Dear colleague,

Your round MgO pillars, from 30 to 150 nm across after Ar ion milling, carry two unknowns: the resistance–area product of the sound barrier and the width of the rim that no longer conducts. Two pillars determine both. With physical diameter $D$, rim width $w$ and parallel-state conductance $G_P$,

$$\sqrt{G_P}=\frac{1}{2}\sqrt{\frac{\pi}{\mathrm{RA}}}\,(D-2w).$$

The slope of $\sqrt{G_P}$ against $D$ gives $\mathrm{RA}$, and the line crosses the diameter axis at $D=2w$. The intercept on the vertical axis is a different quantity, $-2w$ times the slope. Below I solve the two-pillar model, put numbers in, and compare it with a rim of arbitrary profile.

## The model: two channels

I use these premises.

- The pillar is circular, and $D$ is its diameter in the plane of the barrier.
- Each electrode is an equipotential and current crosses the barrier perpendicularly, so conductances of different parts of the area add.
- The core, of diameter $d=D-2w>0$, has conductance per area $1/\mathrm{RA}$. The symbol $\mathrm{RA}$ is a single quantity, taken in the parallel state at a fixed bias in the ohmic range.
- The rim, of width $w$, has zero conductance.
- $\mathrm{RA}$ and $w$ are the same for all pillars.
- $G_P$ is the conductance of the junction itself, with the lead resistance removed.

Adding rings of radius $r$ over the core gives

$$G_P=\frac{1}{\mathrm{RA}}\int_0^{D/2-w}2\pi r\,dr=\frac{\pi}{\mathrm{RA}}\,\frac{(D-2w)^2}{4}.$$

Since $D>2w$, the positive square root is the line above. I write it as $y=s(D-2w)$, with $y=\sqrt{G_P}$ and $s=\tfrac12\sqrt{\pi/\mathrm{RA}}$. The length $d$ is the electrical diameter.

One pillar cannot separate the unknowns. For any $w$ between zero and $D/2$, the choice $\mathrm{RA}=\pi(D-2w)^2/(4G_P)$ reproduces its conductance. The smallest solvable set therefore has two pillars.

## Two pillars, solved

Let the diameters be $D_1<D_2$ and the root conductances $y_1,y_2$. Subtracting $y_1=s(D_1-2w)$ from $y_2=s(D_2-2w)$ removes $w$:

$$s=\frac{y_2-y_1}{D_2-D_1},\qquad \mathrm{RA}=\frac{\pi}{4}\left(\frac{D_2-D_1}{y_2-y_1}\right)^2.$$

Inserting $s$ into $2w=D_1-y_1/s$ gives

$$2w=\frac{D_1y_2-D_2y_1}{y_2-y_1}.$$

The width depends on the conductances through the ratio $y_2/y_1$ alone. A common gain factor $\kappa$ in all measured conductances therefore leaves $w$ unchanged and turns $\mathrm{RA}$ into $\mathrm{RA}/\kappa$.

For numbers I take a model junction with an assumed $\mathrm{RA}$ of 10 Ω µm² and an assumed rim width of 4 nm. These two values belong to the model; your own data will replace them. The last column shows what you would infer from one pillar if you used the physical area, namely $\pi D^2/(4G_P)$.

| $D$ (nm) | $d$ (nm) | $G_P$ (µS) | $\sqrt{G_P}$ (µS$^{1/2}$) | $\pi D^2/(4G_P)$ (Ω µm²) |
|---|---|---|---|---|
| 30 | 22 | 38.01 | 6.165 | 18.6 |
| 60 | 52 | 212.4 | 14.57 | 13.3 |
| 90 | 82 | 528.1 | 22.98 | 12.0 |
| 120 | 112 | 985.2 | 31.39 | 11.5 |
| 150 | 142 | 1584 | 39.80 | 11.2 |

The last column equals $\mathrm{RA}\,[D/(D-2w)]^2$. It drifts with diameter although the barrier is the same in every row.

Now use the first and last rows as if they were data. The slope is 0.2802 µS$^{1/2}$/nm. It returns $\mathrm{RA}$ = 10 Ω µm² and $2w$ = 8 nm, the values put in. The vertical intercept is −2.24 µS$^{1/2}$; dividing it by minus the slope gives the same $2w$.

A least-squares line through all five rows gives the same slope and intercept, because all five points satisfy one linear equation and its residuals vanish there. For data that obey the premises, further pillars repeat the two-pillar answer.

The plot below shows the five model pillars on their line for $\mathrm{RA}$ = 10 Ω µm² and $w$ = 4 nm, together with one line for twice that $\mathrm{RA}$ and one for no rim, all extended to $D=0$. Doubling $\mathrm{RA}$ lowers the slope but keeps the crossing with the zero line at $2w$ = 8 nm. Removing the rim keeps the slope and shifts the line so that it passes through the origin.

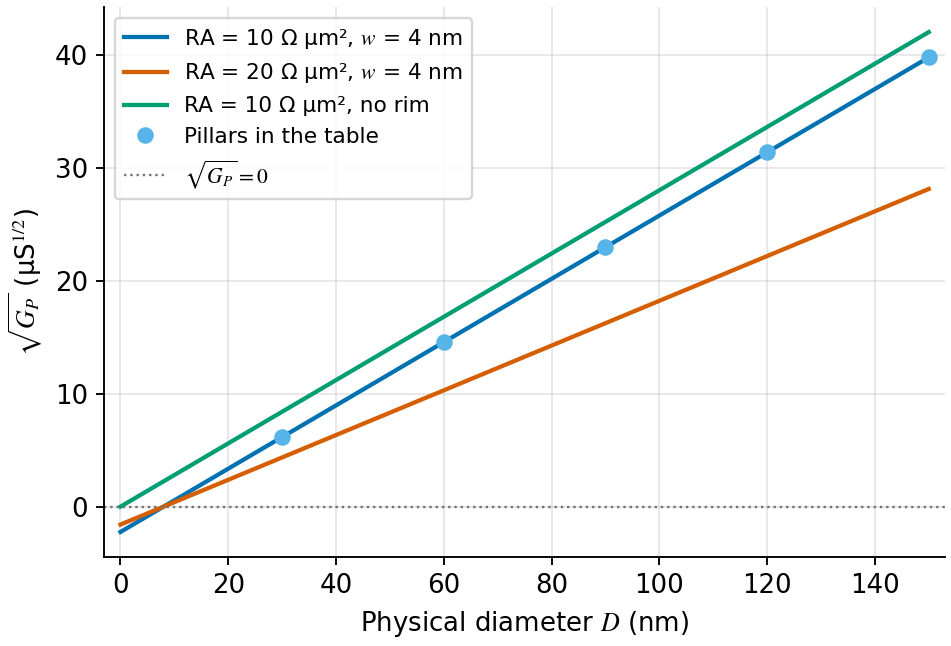

## Which two pillars to choose

Suppose the conductances carry small fractional errors $\varepsilon_1$ and $\varepsilon_2$. Then $y_i$ changes by the factor $1+\varepsilon_i/2$ to first order, and differentiating the closed forms gives

$$\delta(2w)=\frac{d_1d_2}{2(D_2-D_1)}\,(\varepsilon_2-\varepsilon_1),\qquad
\frac{\delta\,\mathrm{RA}}{\mathrm{RA}}=\frac{d_1\varepsilon_1-d_2\varepsilon_2}{D_2-D_1}.$$

Because $D_2-D_1=d_2-d_1$, the first prefactor is $\tfrac12\,(1/d_1-1/d_2)^{-1}$. It falls when the smaller pillar is made smaller or the larger one larger.

In the model, an error of 1 percent in one of the two conductances shifts $2w$ by 0.130 nm in magnitude for the pair 30 and 150 nm. For the pair 90 and 150 nm the same error shifts it by 0.970 nm. With the larger pillar kept, a smaller second pillar reduces the error in the rim width.

Errors in the diameter act differently. If your microscope reads $D'=D+\delta$ with one offset $\delta$ for all pillars, the line becomes $y=s(D'-\delta-2w)$. The slope, and with it $\mathrm{RA}$, is unchanged, while the intercept is $2w+\delta$. Conductance scaling alone cannot separate a rim from a constant offset in the diameter. If instead $D'=(1+\epsilon)D$, the slope is divided by $1+\epsilon$, so the inferred $\mathrm{RA}$ is multiplied by $(1+\epsilon)^2$ and the inferred $2w$ by $1+\epsilon$.

## Comparison with a general rim

Now drop the premise of a fully dead rim with a sharp inner edge. At depth $x$ from the side wall, let the conductance per area be $[1-f(x)]/\mathrm{RA}$, with $0\le f\le1$. The missing fraction $f$ is the same function for every pillar and vanishes beyond a depth $L\le D/2$. The other premises stay.

A ring at depth $x$ has circumference $2\pi(D/2-x)$. With

$$m_0=\int_0^L f\,dx,\qquad m_1=\int_0^L x f\,dx,$$

the sum over rings is

$$G_P=\frac{2\pi}{\mathrm{RA}}\int_0^{D/2}\left(\frac D2-x\right)(1-f)\,dx
=\frac{\pi}{\mathrm{RA}}\left[\frac{D^2}{4}-Dm_0+2m_1\right].$$

Completing the square gives the general statement:

$$G_P=\frac{\pi}{\mathrm{RA}}\left[\left(\frac D2-m_0\right)^2+V\right],\qquad V=2m_1-m_0^2.$$

The sharp dead rim has $f=1$ up to $x=w$. Then $m_0=w$, $m_1=w^2/2$ and $V=0$, and the two-channel result returns.

No other profile in this class gives $V=0$. To see it, define $F(x)=\int_0^x f\,dx'$. Since $f\le1$, $F(x)\le x$. Also $m_0^2=F(L)^2=2\int_0^L fF\,dx$, so

$$V=2\int_0^L f(x)\,[x-F(x)]\,dx\ \ge 0.$$

For $V=0$ the integrand must vanish, so $F(x)=x$ wherever $f>0$, apart from sets of zero length. Following this up to the greatest depth at which damage occurs, $F$ equals that depth, which requires $f=1$ all the way to it. That is the sharp dead rim.

When $V>0$, the root conductance is a branch of a hyperbola, with

$$\frac{d^2y}{dD^2}=\frac{sV}{2\left[(D/2-m_0)^2+V\right]^{3/2}}>0.$$

Within the general model, then, $\sqrt{G_P}$ is a straight line over an interval of diameters if and only if the rim is completely insulating and ends sharply.

Two examples show what $V$ measures:

- **Leaky rim.** A rim of width $w$ that keeps a fraction $\eta$ of the core's conductance per area has $m_0=(1-\eta)w$ and $V=\eta(1-\eta)w^2$.
- **Graded rim.** A rim that recovers linearly from dead at the wall to sound at depth $L$ has $m_0=L/2$ and $V=L^2/12$.

## What the two-pillar formula returns for a leaky rim

If you apply the two-pillar formula when $V>0$, both answers move in a definite direction. The slope of the hyperbola is below $s$ everywhere, so the chord slope is below $s$ and the inferred $\mathrm{RA}$ is too large. Also $y_1>s(D_1-2m_0)$, so the chord meets the diameter axis below $2m_0$. The inferred width is smaller than $m_0$, which for the leaky rim is itself smaller than $w$.

Take the same model junction with an assumed leak fraction $\eta$ = 0.2. The pair 30 and 150 nm returns $\mathrm{RA}$ = 10.03 Ω µm² and a width of 3.07 nm. The integrated damage is $m_0$ = 3.20 nm and the actual rim is 4 nm wide.

A third pillar, midway in diameter, tests for this. With root conductance $y_m$ at $D_m=(D_1+D_2)/2$, form

$$B=y_1+y_2-2y_m.$$

The dead rim gives $B=0$; the leaky or graded rim gives $B>0$. In the leaky example, however, the chord predicts a conductance at 90 nm that exceeds the true one by 0.15 percent. To resolve the leak by curvature, your conductances must be consistent with each other to better than that.

The antiparallel state offers a larger signal. Define the magnetoresistance ratio as $T=(G_P-G_{AP})/G_{AP}$, and let $T_0$ be its value in the sound core. With a dead rim, both conductances are proportional to the same core area, so $T=T_0$ at every diameter, and both root-conductance lines meet the axis at the same $2w$. Now let the rim leak by the amount $\eta/\mathrm{RA}$ per area in both magnetic states. The leak cancels in the numerator and stays in the denominator:

$$T(D)=\frac{T_0}{1+\eta(1+T_0)\left[\dfrac{D^2}{(D-2w)^2}-1\right]}.$$

For an assumed $T_0$ of 1.5, the ratio is 1.05 at 30 nm and 1.42 at 150 nm. In this model the drift of $T$ with diameter is the stronger sign of a leak, and the curvature of the plot is the weaker one.

## Remove the leads before taking the root

Return to the dead rim, but leave a lead resistance $R_s$ in series. The measured conductance is $G=1/(1/G_P+R_s)$, and its root is

$$y=\frac{s\,d}{\sqrt{1+R_ss^2d^2}},\qquad
\frac{d^2y}{dD^2}=-\frac{3R_ss^3d}{(1+R_ss^2d^2)^{5/2}}<0.$$

This curve bends the other way, so $B<0$. Its slope is below $s$ for $d>0$, and the inferred $\mathrm{RA}$ is again too large. A concave curve lies below the extension of its chord. At $D=2w$ the curve is at zero, so the extended chord is still positive there and crosses the axis at a smaller diameter. The inferred width is again too small.

With an assumed $R_s$ of 20 Ω in the dead-rim model, the pair 30 and 150 nm returns $\mathrm{RA}$ = 10.37 Ω µm² and $w$ = 3.80 nm.

The two curvatures can cancel. In the leaky example, a lead resistance of 1.83 Ω makes $B=0$ for the pillars at 30, 90 and 150 nm. These three points then lie on one straight line although the rim conducts. The three-pillar test therefore says something about the rim after $R_s$ has been subtracted from each measured resistance.

For your series, this gives the following order of work:

1. Subtract $R_s$ from each measured resistance, invert, and take the square root.
2. Compute $\mathrm{RA}$ and $2w$ from the smallest and largest pillars.
3. Check $B$ with the middle pillar, and check that $T$ does not change with diameter.
4. If both checks hold within your errors, the data are consistent with a dead rim; if the rim is dead, the intercept is $2w$ plus any constant offset of the diameter measurement. If $T$ falls towards small diameters as in the leaky model, read half the intercept, after correcting that offset, as a lower bound on the rim width.